# Decay rates from orbital overlap

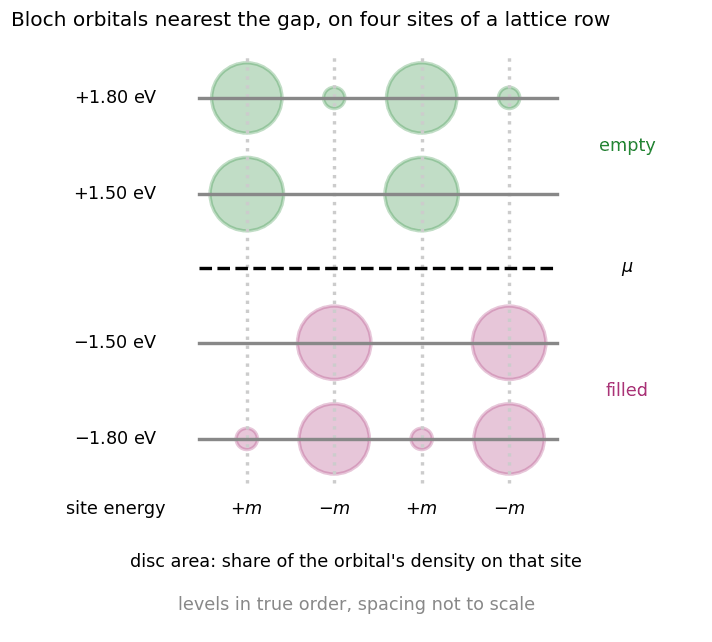

**Exercise**

Independent electrons occupy a half-filled 6 × 6 checkerboard lattice with site energies $\pm m$ and nearest-neighbour hopping. The figure shows one representative orbital for each of the two levels nearest the chemical potential $\mu$ on either side. Orbitals of equal energy have the same site shares.

In imaginary time $\tau>0$ (with $\hbar=1$), the density response between sites $r$ and $r'$ is

$$\chi_0(r,r';\tau)=-2\sum_{ia}f_{ia}(r)\,f_{ia}^*(r')\,e^{-\Delta_{ia}\tau},\qquad f_{ia}=\psi_i^*\psi_a,$$

where $i$ is filled, $a$ is empty and $\Delta_{ia}$ is their energy difference. Find the late-time decay rate

1. for $r=r'$, on each kind of site;
2. for $r$ and $r'$ nearest neighbours.

Assume that degenerate contributions do not cancel.

**Solution**

Since $f_{ia}(r)$ is a product taken at one site, a pair contributes there only if both orbitals have a disc in that column.

**1. Same site.** Compare the two levels next to $\mu$: no column holds a disc from both, so this pair drops out everywhere. Next, combine one inner level with the outer level on the other side of $\mu$. There are two such pairs, both with

$$\Delta=1.50+1.80=3.30\ \text{eV}.$$

One overlaps only in the $+m$ columns, the other only in the $-m$ columns. Each kind of site therefore has one slowest pair, and the rate is 3.30 eV on both.

**2. Neighbours.** Now $f_{ia}$ must be nonzero in two adjacent columns. Both 3.30 eV pairs fail, because each is confined to one kind of site. The two outer levels have discs in every column, so they set the rate:

$$\Delta=1.80+1.80=3.60\ \text{eV}.$$

At late times the neighbour element thus fades relative to the same-site element as $e^{-0.30\tau}$, losing a factor $e$ every 3.3 eV$^{-1}$. The slowest surviving response links only sites of equal energy.

These rates belong to this mesh. On finer meshes, levels fill in between the inner and outer ones, and both rates approach the 3.00 eV gap.